\section*{How the on-window of a complementary resistive switch responds to change}

\subsection*{The model and the question}

A complementary resistive switch consists of two bipolar filament cells, A and B, connected in series with opposite orientation. The terminal voltage $V$ is counted positive when it has set polarity for A and reset polarity for B. The model rests on three premises.
\begin{itemize}
\item Each cell is an ohmic resistor with a low resistance $R_L$ (state L) or a high resistance $R_H$ (state H), and the ratio $r=R_H/R_L$ exceeds 1.
\item A cell in H sets to L when its own voltage has set polarity and reaches the magnitude $V_\mathrm{set}$. A cell in L resets to H when its own voltage has reset polarity and reaches the magnitude $V_\mathrm{reset}$. Switching is instantaneous and complete.
\item A voltage source ramps $V$ from zero, and no capacitive current flows, so the same current passes through both cells.
\end{itemize}
The state of the pair is written with the letter of A first. HL and LH store the two logic values, and LL is the on-state. The on-window is the range of terminal voltage in which a pair that started in a stored state sits in LL.

The reference pair is a model of two identical TiO$_2$ cells with $r=100$. Its assumed parameters are $R_L=2$~k$\Omega$, $V_\mathrm{set}=0.8$~V and $V_\mathrm{reset}=0.6$~V, so that $R_H=200$~k$\Omega$. It is read at $V_\mathrm{read}=1.0$~V. All numerical results below are those of this model.

\textbf{Question.} Each of the following changes is made separately to the reference pair. Does the on-window widen or narrow, and by how much?
\begin{enumerate}
\item $R_H$ is changed at fixed $R_L$, so that $r$ becomes 10 or 1000.
\item The set threshold rises by 10\%, or the reset threshold falls by the same fraction.
\item A resistance of 1~k$\Omega$ is added in series.
\item The low resistance of A rises by the fraction $m=0.1$, and that of B falls by the same fraction.
\item The ambient temperature rises from 300~K to 360~K, and reset is triggered by Joule heating.
\item The ramp is replaced by a voltage step, and each cell has a capacitance.
\end{enumerate}

\subsection*{The two edges of the window}

Let the low resistances of the two cells be $R_A$ and $R_B$, and let a resistor $R_s$ lie in series. For $V>0$ the pair HL carries the current $V/(R_H+R_B+R_s)$. Cell A sets when the current reaches $I_\mathrm{set}$, and cell B resets when it reaches $I_\mathrm{reset}$. We require that A switches first:
\begin{equation}\label{order}
I_\mathrm{set}=\frac{V_\mathrm{set}}{R_H}<I_\mathrm{reset}=\frac{V_\mathrm{reset}}{R_B}.
\end{equation}
The pair then turns on, from HL to LL, at
\begin{equation}\label{on}
V_1=I_\mathrm{set}(R_H+R_B+R_s)=V_\mathrm{set}\left(1+\frac{R_B+R_s}{R_H}\right).
\end{equation}
In LL the current is $V/(R_A+R_B+R_s)$. Cell B resets, and the pair turns off, from LL to LH, at
\begin{equation}\label{off}
V_2=I_\mathrm{reset}(R_A+R_B+R_s)=V_\mathrm{reset}\left(1+\frac{R_A+R_s}{R_B}\right).
\end{equation}
In LH a positive voltage switches nothing, because A is already set and B is already reset. A negative voltage drives the sequence LH, LL, HL, and the magnitudes of its two edges follow by exchanging $R_A$ and $R_B$.

For identical cells without a series resistor, the edges and the width $W$ of the window are
\begin{equation}\label{win}
V_1=V_\mathrm{set}\left(1+\frac1r\right),\qquad V_2=2V_\mathrm{reset},\qquad W=V_2-V_1.
\end{equation}
If $V_2>V_1$, the current just after the set event is below $I_\mathrm{reset}$, and LL persists until $V$ reaches $V_2$. If $V_2\le V_1$, cell B resets as soon as A has set, and the pair passes straight to LH. A stable on-window therefore exists if and only if
\begin{equation}\label{cond}
2V_\mathrm{reset}>V_\mathrm{set}\left(1+\frac{R_L}{R_H}\right).
\end{equation}
This inequality implies Eq.~\eqref{order}, because $1+1/r>2/r$.

A positive read voltage inside the window turns HL into LL and leaves LH unchanged. For $R_A=R_B=R_L$ the two read currents stand in the ratio
\begin{equation}\label{read}
K=\frac{R_H+R_L+R_s}{2R_L+R_s},
\end{equation}
which is $(r+1)/2$ for $R_s=0$. After the read, a negative voltage of magnitude above $V_2$ returns LL to HL.

The reference pair has $V_1=0.808$~V, $V_2=1.20$~V, $W=392$~mV and $K=50.5$. From here on, $V_1$, $V_2$ and $W$ denote these reference values, a prime marks a value after a change, and $\Delta W=W'-W$ is positive when the window widens.

\subsection*{Change 1: the resistance ratio}

\textbf{Reasoning.} In the on-state neither cell has the resistance $R_H$, so the upper edge stays where it is. At the lower edge the source supplies $V_\mathrm{set}$ to cell A and an extra $V_\mathrm{set}/r$ to cell B. A lower ratio increases this extra voltage and narrows the window. Dividing $r$ by ten adds nine times the present extra voltage, whereas multiplying $r$ by ten removes nine tenths of it. The loss in the first case must be ten times the gain in the second.

\textbf{Calculation.} Equation~\eqref{win} gives
\begin{equation}
\Delta W=V_\mathrm{set}\left(\frac1r-\frac1{r'}\right).
\end{equation}
The window narrows by 72~mV for $r'=10$ and widens by 7.2~mV for $r'=1000$. No increase of $R_H$ can gain more than $V_\mathrm{set}/r=8.0$~mV. In the other direction, the window closes at
\begin{equation}
r_c=\frac{V_\mathrm{set}}{2V_\mathrm{reset}-V_\mathrm{set}}=2.0.
\end{equation}
The read ratio responds more strongly than the width: it becomes 5.5 for the lower and 500.5 for the higher resistance ratio.

\subsection*{Change 2: the thresholds}

\textbf{Reasoning.} Each edge is proportional to one threshold and independent of the other. Raising $V_\mathrm{set}$ lifts the lower edge and lowering $V_\mathrm{reset}$ pulls down the upper edge, so both changes narrow the window. Each edge moves by the same fraction as its threshold, and since $V_2>V_1$, the reset threshold has the larger effect. In the reference pair both edges exceed $W$, so the width changes by a larger fraction than the threshold does.

\textbf{Calculation.} The width is linear in both thresholds, so for finite changes
\begin{equation}
\frac{\Delta W}{W}=\frac{V_2}{W}\frac{\Delta V_\mathrm{reset}}{V_\mathrm{reset}}-\frac{V_1}{W}\frac{\Delta V_\mathrm{set}}{V_\mathrm{set}}.
\end{equation}
The two amplification factors are $V_2/W=3.06$ and $V_1/W=2.06$. The higher set threshold costs 80.8~mV, or 20.6\% of the window. The lower reset threshold costs 120~mV, or 30.6\%.

The two factors differ by one, so scaling both thresholds by a common factor scales $W$ by that factor and cannot close the window. If instead $V_\mathrm{set}$ rises and $V_\mathrm{reset}$ falls by the same fraction $f$, the width is $W-f(V_1+V_2)$. It vanishes at $f=W/(V_1+V_2)=19.5$\%.

\subsection*{Change 3: a series resistance}

\textbf{Reasoning.} At each edge the source must also supply the voltage across the resistor, so both edges rise. The lower edge is reached at the small current $I_\mathrm{set}$ and the upper edge at the larger current $I_\mathrm{reset}$. The upper edge therefore rises more, and the window widens by about $I_\mathrm{reset}R_s$.

\textbf{Calculation.} Equations~\eqref{on} and \eqref{off} give $V_1'=V_1+I_\mathrm{set}R_s$ and $V_2'=V_2+I_\mathrm{reset}R_s$, hence
\begin{equation}\label{series}
\Delta W=(I_\mathrm{reset}-I_\mathrm{set})R_s,
\end{equation}
which is positive by Eq.~\eqref{order}. The currents are $I_\mathrm{set}=4$~$\mu$A and $I_\mathrm{reset}=300$~$\mu$A. The lower edge rises by 4.0~mV and the upper edge by 300~mV, so the window gains 296~mV. By Eq.~\eqref{read} the read ratio falls to 40.6.

The resistor can also open a window in a pair that violates Eq.~\eqref{cond}. With an assumed reset threshold of 0.35~V and the other parameters unchanged, the turn-off voltage lies 108~mV below the turn-on voltage. Equation~\eqref{series}, with the reset current of that pair, makes up this deficit at $R_s=632$~$\Omega$.

A half-voltage write scheme puts an upper limit on $R_s$. Suppose that writing one pair with the voltage $V_w$ places $V_w/2$ on other pairs that have the same series resistance. Writing needs $V_w\ge V_2'$, and the other pairs keep their states if $V_w/2<V_1'$. Both demands can be met if $V_2'<2V_1'$. For the reference cells, which have $I_\mathrm{reset}>2I_\mathrm{set}$, this means
\begin{equation}
R_s<\frac{2V_1-V_2}{I_\mathrm{reset}-2I_\mathrm{set}}=1.42~\mathrm{k}\Omega.
\end{equation}

Both limits on $R_s$ follow from the unequal slopes of the two edges, $I_\mathrm{set}$ for turn-on and $I_\mathrm{reset}$ for turn-off, as the plot shows for $r=100$, $R_L=2$~k$\Omega$ and $V_\mathrm{set}=0.8$~V. For the reference cells, with $V_\mathrm{reset}=0.6$~V, $V_2'$ climbs away from the nearly flat $V_1'$ and crosses the write limit $2V_1'$ at 1.42~k$\Omega$. With the low reset threshold of 0.35~V, $V_2'$ starts below $V_1'$, and a window opens only beyond their crossing at 0.632~k$\Omega$.

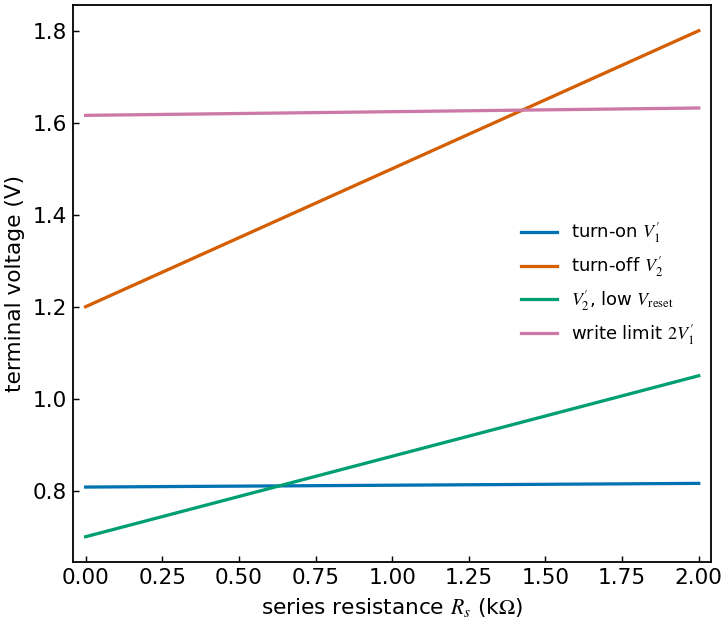

\subsection*{Change 4: unequal low resistances}

\textbf{Reasoning.} With $R_A=R_L(1+m)$ and $R_B=R_L(1-m)$ the total on-resistance is unchanged, but A takes more than half of the voltage and B less. At positive voltage the cell that has to reset is B, so turn-off comes later and the window widens. At negative voltage the cell that has to reset is A, so turn-off comes earlier and the window narrows. Each share changes by the fraction $m$, so the shifts should be near $\pm mV_2=\pm120$~mV.

\textbf{Calculation.} Let the upper sign refer to positive and the lower sign to negative voltage. Equations~\eqref{on} and \eqref{off} give the magnitudes
\begin{equation}
V_{1\pm}'=V_\mathrm{set}\left(1+\frac{1\mp m}{r}\right),\qquad V_{2\pm}'=\frac{2V_\mathrm{reset}}{1\mp m}.
\end{equation}
To first order in $m$ this yields $\Delta W_\pm=\pm m(V_2+V_\mathrm{set}/r)$. The full expressions give a gain of 134~mV at positive voltage and a loss of 110~mV at negative voltage. A pair that must have a window in both polarities is thus limited by the cell with the larger low resistance.

With $u=1+m$, the negative window closes when $u^2/r+u=2V_\mathrm{reset}/V_\mathrm{set}$. The positive root gives
\begin{equation}
m_c=\frac r2\left(\sqrt{1+\frac{8V_\mathrm{reset}}{rV_\mathrm{set}}}-1\right)-1=0.478.
\end{equation}
Equation~\eqref{order} holds in both polarities up to this mismatch.

\subsection*{Change 5: a warmer ambient}

For this change we add a thermal premise. The filament of a cell in L, carrying the voltage $v$, has the temperature $T_a+R_\mathrm{th}v^2/R_L$, where $T_a$ is the ambient temperature and $R_\mathrm{th}$ a thermal resistance. The cell resets when $v$ has reset polarity and the filament reaches an assumed temperature $T_r=600$~K. We take $R_\mathrm{th}$, $R_L$, $R_H$ and $V_\mathrm{set}$ to be independent of temperature, and fix $R_\mathrm{th}$ so that $V_\mathrm{reset}$ has its reference value at $T_0=300$~K.

\textbf{Reasoning.} A warmer filament needs less Joule heat to reach $T_r$, so the upper edge falls while the lower edge stays. The required temperature rise drops by 20\%. Since the heat is quadratic in voltage, $V_2$ falls by about half that fraction, which predicts a loss of 120~mV. The square root is concave, so the full loss must be larger than this linear estimate.

\textbf{Calculation.} The reset condition reads $V_\mathrm{reset}'^{\,2}=R_L(T_r-T_a)/R_\mathrm{th}$. Dividing it by the same relation at $T_0$ gives
\begin{equation}
V_2'=V_2\sqrt{\frac{T_r-T_a}{T_r-T_0}}.
\end{equation}
At 360~K the upper edge is 1.07~V, and the window has narrowed by 127~mV. The upper edge comes down to a chosen voltage $V^*$ at the ambient temperature
\begin{equation}
T^*=T_r-(T_r-T_0)\left(\frac{V^*}{V_2}\right)^2.
\end{equation}
Setting $V^*=V_1$ shows that the window closes at 464~K. Setting $V^*=V_\mathrm{read}$ shows that the read fails earlier, at 392~K. Above that temperature the read voltage carries HL on to LH, so both stored values end with the same current.

\subsection*{Change 6: a voltage step}

We now replace the third premise and return to fixed thresholds. Each cell has a capacitance $C$ in parallel with its resistance. The pair starts uncharged in HL, and an ideal source steps to the positive voltage $V$ at time $t=0$ and holds it.

\textbf{Reasoning.} The equal capacitances first split the step equally, and the resistors then shift the division toward its steady value. Cell A approaches its steady voltage from below, so it needs the same terminal voltage as before but sets after a delay. Cell B starts at $V/2$, which is below its reset threshold for $V<V_2$. Neither edge should move.

\textbf{Calculation.} Let the cell voltages be $v_A$ and $v_B=V-v_A$. Current conservation at the node between the cells reads
\begin{equation}\label{node}
C\frac{dv_A}{dt}+\frac{v_A}{R_H}=C\frac{dv_B}{dt}+\frac{v_B}{R_L}.
\end{equation}
Finite resistor currents cannot charge this node during the step, so $v_A=V/2$ just after it. The solution is
\begin{equation}
v_A=\frac{rV}{r+1}-\frac{(r-1)V}{2(r+1)}e^{-t/\tau},\qquad \tau=\frac{2CR_Lr}{r+1}.
\end{equation}
The reference pair has $V_\mathrm{reset}<V_\mathrm{set}$, so for $V<V_2$ cell A starts below its threshold. It reaches the threshold if $V>V_1$, at the time
\begin{equation}
t_\mathrm{set}=\tau\ln\frac{(r-1)V}{2r(V-V_1)}.
\end{equation}
Until then $v_B$ falls. Afterwards Eq.~\eqref{node} holds with $R_L$ in place of $R_H$, and $v_B$ rises monotonically from $V-V_\mathrm{set}$ toward $V/2$. Cell B therefore stays in L throughout, and the pair ends in LL for $V_1<V<V_2$.

For $V\ge V_2$ the initial voltage $V/2$ resets B at once, so no on-state forms and $\Delta W=0$. If also $V<2V_\mathrm{set}$, cell A does not set, and the pair remains in HH with $V/2$ on each cell. Writing LH from HL with a step thus takes $2V_\mathrm{set}=1.60$~V, compared with 1.20~V on a ramp.

For the size of the delay, take $C=\varepsilon_0\varepsilon_r a^2/d$, with vacuum permittivity $\varepsilon_0$, an assumed square electrode of side $a=1$~$\mu$m and an assumed oxide thickness $d=20$~nm. We assume a frequency-independent $\varepsilon_r$ equal to the compiled static value of rutile along its $c$ axis, 170 (Crystal data cards). Then $C=75.3$~fF and $\tau=298$~ps, and the delay at the read voltage is 282~ps. The delay grows without bound as $V$ approaches $V_1$ from above.

\subsection*{The answers side by side}

The table lists the magnitudes of the edges and the change of width.

\begin{center}
\begin{tabular}{lccc}
Case & $V_1'$ (V) & $V_2'$ (V) & $\Delta W$ (mV)\\ \hline
Reference, ramp or step & 0.808 & 1.200 & 0\\
$r'=10$ & 0.880 & 1.200 & $-72$\\
$r'=1000$ & 0.801 & 1.200 & $+7$\\
Higher set threshold & 0.889 & 1.200 & $-81$\\
Lower reset threshold & 0.808 & 1.080 & $-120$\\
Series resistor & 0.812 & 1.500 & $+296$\\
Mismatch, $V>0$ & 0.807 & 1.333 & $+134$\\
Mismatch, $V<0$ & 0.809 & 1.091 & $-110$\\
Warmer ambient & 0.808 & 1.073 & $-127$
\end{tabular}
\end{center}

A read voltage of magnitude 1.0~V stays inside the window in every listed case. A tenfold drop of the resistance ratio costs less width than a 10\% adverse shift of either threshold, and the series resistor gains more width than any increase of $R_H$ can.